# Edge cooling and thermal healing length in rapid wafer heating

## The problem

**Lecturer:** A flat wafer of radius $R$ and thickness $h$ absorbs a uniform power $p$ per unit wafer area, both faces counted together. Each face emits $\varepsilon\sigma T^4$. The temperature is uniform through the thickness and steady in time. With an insulated rim the wafer would sit at $T_0$, where $p=2\varepsilon\sigma T_0^4$. Now the cylindrical rim loses a small heat flux $q$ per unit rim area. We want the temperature deficit at the edge and the hoop stress there.

The conventions are $\delta(r)=T_0-T(r)$, positive where the wafer is colder, and tension positive. The conductivity $k$, emissivity $\varepsilon$, expansion coefficient $\alpha$ and Young's modulus $E$ are constants. The wafer is elastic, isotropic, flat, free at its rim, and free of stress when its temperature is uniform.

**Student:** Which numbers?

**Lecturer:** A 200 mm silicon wafer at $T_0=$ 1100 °C, or 1373.2 K, with emissivity 0.7 and thickness 0.725 mm. The remaining values are assumed parameters of a model: $k=$ 25 W/(m K), $\alpha=$ 4 ppm/K, $E=$ 150 GPa and $q=$ 2 W/cm². The temperatures and stresses below are therefore the model's.

## Wrong attempt: its stress is incorrect

**Student:** Here is my attempt.

**W1.** Conduction into a ring, absorption and emission balance:

$$kh\,\nabla^2T+p-2\varepsilon\sigma T^4=0 .$$

To first order in $\delta$ this becomes

$$\nabla^2\delta=\frac{\delta}{L^2},\qquad L=\sqrt{\frac{kh}{8\varepsilon\sigma T_0^3}} .$$

**W2.** The solution that is finite at the centre is proportional to the modified Bessel function $I_0(r/L)$. The rim condition is $k\,\delta'(R)=q$, and $I_0'=I_1$, so

$$\delta(r)=\frac{qL}{k}\,\frac{I_0(r/L)}{I_1(R/L)} .$$

**W3.** The edge and centre deficits are

$$\delta_R=\frac{qL}{k}\,\frac{I_0(R/L)}{I_1(R/L)},\qquad \delta_c=\frac{qL}{k}\,\frac{1}{I_1(R/L)} .$$

**W4 (wrong).** A disc with a parabolic temperature profile has rim stress $\alpha E\,\Delta T/2$, where $\Delta T$ is the difference between centre and edge. Hence

$$\sigma_{\text{wrong}}=\tfrac12\,\alpha E\,(\delta_R-\delta_c) .$$

With the numbers, $L=$ 4.70 mm, $\delta_R=$ 3.85 K and $\delta_c=$ 2.5 × 10⁻⁸ K. My rim tension is 1.15 MPa.

## The symptom

**Lecturer:** Test the parabola in W4 against the heat budget of the whole wafer. The absorbed power is fixed, so whatever leaves through the rim must be missing from the emission of the faces. With $\bar\delta$ the mean deficit over the wafer area,

$$8\varepsilon\sigma T_0^3\,\pi R^2\,\bar\delta=2\pi Rh\,q .$$

The right side is 9.11 W. What is the left side for a parabola with your centre and edge temperatures?

**Student:** The area mean of $\delta_c+(\delta_R-\delta_c)\,r^2/R^2$ is $(\delta_c+\delta_R)/2$. That gives 49.7 W.

**Lecturer:** So the faces would emit 49.7 W less while the rim carries away 9.11 W. The wafer you used for the stress is not in a steady state.

**Student:** That seems unfair. My temperature came from W2, and W2 satisfies the balance. The parabola entered the stress alone.

**Lecturer:** That is the contradiction. Your calculation contains two temperature profiles. They agree at the centre and at the edge, and they disagree about the mean.

The profile from W2 is set against the parabola implied by W4, as the deficit $\delta(r)$ from centre to rim of the 200 mm wafer, with $T_0=$ 1100 °C, $\varepsilon=$ 0.7, $h=$ 0.725 mm, $k=$ 25 W/(m K) and $q=$ 2 W/cm². The W2 deficit is confined to a narrow band at the rim, whereas the parabola reaches far into the wafer and lies higher everywhere between the shared end points.

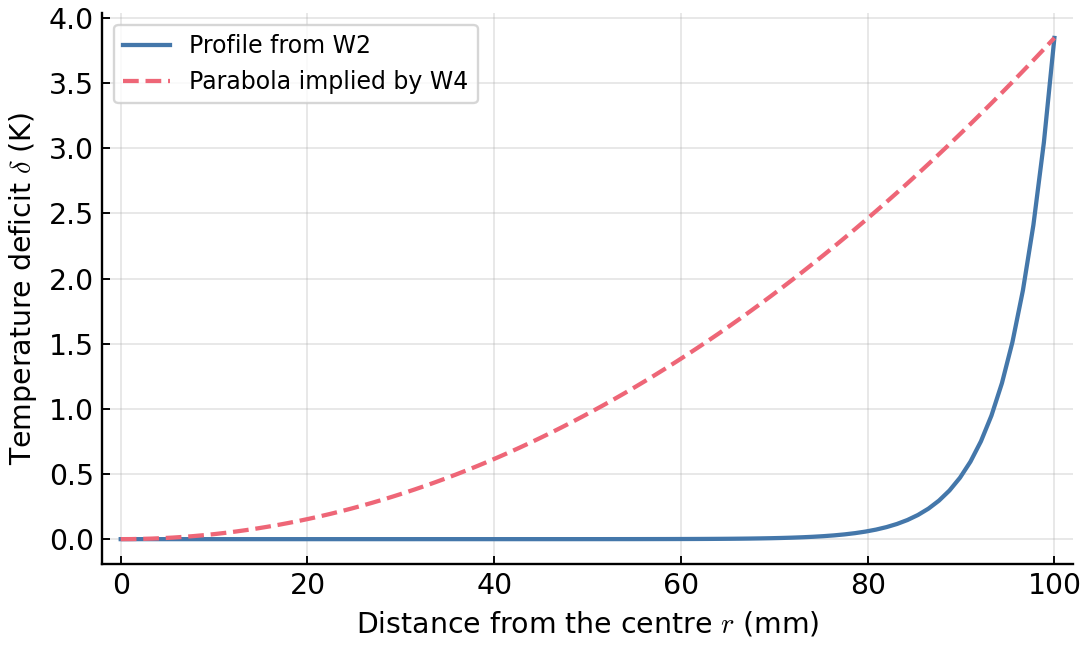

## The faulty line

**Student:** If both end temperatures are right, why should the stress care about what lies between?

**Lecturer:** Because the rim is stretched by the rest of the wafer, and the contraction of the rest depends on its mean temperature. W1 to W3 stand. W4 is the faulty line: it takes the factor $1/2$ from a parabola and applies it to a narrow cold rim.

**Student:** I would like to see the mean appear in the stress before I give up my factor.

## The mended derivation

**Lecturer:** Then start from a general axisymmetric $\delta(r)$. A prime denotes $d/dr$, $\nu$ is Poisson's ratio, and the stress normal to the wafer is zero. Radial equilibrium reads

$$\sigma_\theta=(r\sigma_r)' .$$

The strains are

$$\epsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}-\alpha\delta,\qquad
\epsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}-\alpha\delta .$$

Both come from one radial displacement $u$, through $\epsilon_r=u'$ and $\epsilon_\theta=u/r$. Therefore $\epsilon_r=(r\epsilon_\theta)'$.

**Student:** I insert the strains and replace $(r\sigma_r)'$ by $\sigma_\theta$. The terms with $\nu$ cancel, and so does $\alpha\delta$:

$$\sigma_r-\sigma_\theta=r\sigma_\theta'-\alpha E\,r\delta' .$$

**Lecturer:** Equilibrium also says $\sigma_r-\sigma_\theta=-r\sigma_r'$. Divide by $r$ and collect the derivatives:

$$(\sigma_r+\sigma_\theta-\alpha E\delta)'=0,
\qquad\text{so}\qquad \sigma_r+\sigma_\theta=\alpha E\,\delta+C .$$

**Student:** And $C$?

**Lecturer:** Equilibrium gives $r(\sigma_r+\sigma_\theta)=(r^2\sigma_r)'$. Integrate from $0$ to $R$. The left side of the result below vanishes because the stress is finite at the centre and $\sigma_r(R)=0$ at the free rim:

$$0=\int_0^R(\alpha E\,\delta+C)\,r\,dr=\frac{R^2}{2}\left(\alpha E\,\bar\delta+C\right) .$$

Thus $C=-\alpha E\,\bar\delta$, and at the rim

$$\boxed{\sigma_\theta(R)=\alpha E\,(\delta_R-\bar\delta)}$$

**Student:** For the parabola $\bar\delta=(\delta_c+\delta_R)/2$, and my factor $1/2$ comes back.

**Lecturer:** Yes, for the parabola. For our wafer the heat budget supplies the mean. Since $8\varepsilon\sigma T_0^3=kh/L^2$,

$$\bar\delta=\frac{2qL^2}{kR} .$$

This is 0.353 K, whereas your parabola has a mean of 1.92 K. Insert it, and use the recurrence $I_0(x)-2I_1(x)/x=I_2(x)$ with $x=R/L$:

$$\boxed{\sigma_\theta(R)=\alpha E\,\frac{qL}{k}\left[\frac{I_0(R/L)}{I_1(R/L)}-\frac{2L}{R}\right]
=\alpha E\,\frac{qL}{k}\,\frac{I_2(R/L)}{I_1(R/L)}}$$

## Objections

**Student:** A plate stretched equally in two directions has stiffness $E/(1-\nu)$. Why is there a plain $E$ here?

**Lecturer:** At the free rim $\sigma_r=0$, so the hoop stress there is uniaxial. The rim's hoop strain is $\sigma_\theta(R)/E-\alpha\delta_R=-\alpha\bar\delta$. The rim circle shrinks as if the whole wafer had the mean deficit, and the tension makes up the difference.

**Student:** You also let me linearise $T^4$.

**Lecturer:** Check the next term:

$$T_0^4-(T_0-\delta)^4=4T_0^3\delta-6T_0^2\delta^2+\dots$$

The second term is a fraction $3\delta/(2T_0)$ of the first. At the edge this fraction is 0.42 %.

**Student:** Then what does a large wafer do? You call $L$ a healing length, but $I_0$ is not an exponential.

**Lecturer:** For large $x$ the Bessel functions obey

$$I_n(x)=\frac{e^x}{\sqrt{2\pi x}}\left[1-\frac{4n^2-1}{8x}+\dots\right] .$$

When $r$ and $R$ are both much larger than $L$, the leading factor gives

$$\frac{\delta(r)}{\delta_R}\to\sqrt{\frac{R}{r}}\;e^{-(R-r)/L} .$$

For distances from the rim that are small compared with $R$, the root tends to 1, and the deficit falls by a factor $e$ over each length $L$. The same expansion gives

$$\delta_R=\frac{qL}{k}\left[1+\frac{L}{2R}+\dots\right],\qquad
\sigma_\theta(R)=\alpha E\,\frac{qL}{k}\left[1-\frac{3L}{2R}+\dots\right] .$$

So for $R\gg L$ the edge deficit tends to $qL/k$ and the rim tension to $\alpha E\,qL/k$, without a factor $1/2$.

**Student:** Is there any wafer for which W4 would have been right?

**Lecturer:** One with $R\ll L$. There $I_0(r/L)=1+r^2/(4L^2)+\dots$, which is a constant plus a parabola. Both formulas then tend to $\alpha E\,qR/(4k)$. In units of $\alpha E\,qL/k$ the comparison is:

| $R/L$ | mended, $I_2/I_1$ | W4, $(I_0-1)/(2I_1)$ | W4 / mended |
|---|---|---|---|
| 1 | 0.240 | 0.235 | 0.980 |
| 5 | 0.719 | 0.539 | 0.749 |
| 21.3 (this wafer) | 0.930 | 0.512 | 0.550 |

For $R/L\to\infty$ the last column tends to $1/2$, because $I_0/I_2\to1$ and $1/I_2\to0$.

## Size of the error

**Student:** Then for the 200 mm wafer I replace W4 and keep the rest.

**Lecturer:** Yes. The results are:

- **Edge deficit:** 3.85 K, unchanged.
- **Rim tension from W4 (wrong):** 1.15 MPa.
- **Rim tension, mended:** 2.10 MPa.
- **Large-wafer limit $\alpha E\,qL/k$:** 2.25 MPa.

W4 falls short by 0.943 MPa, which is 45.0 % of the mended value. The limiting formula lies 7.48 % above it.

**Student:** The shortfall is about one stress value. Does it change what I would allow at the rim?

**Lecturer:** Both stresses are proportional to $q$. If you set a ceiling on the rim tension and solve for the permitted rim loss, W4 permits a $q$ that is 1.82 times too large. At that loss the mended tension exceeds your ceiling by the same factor.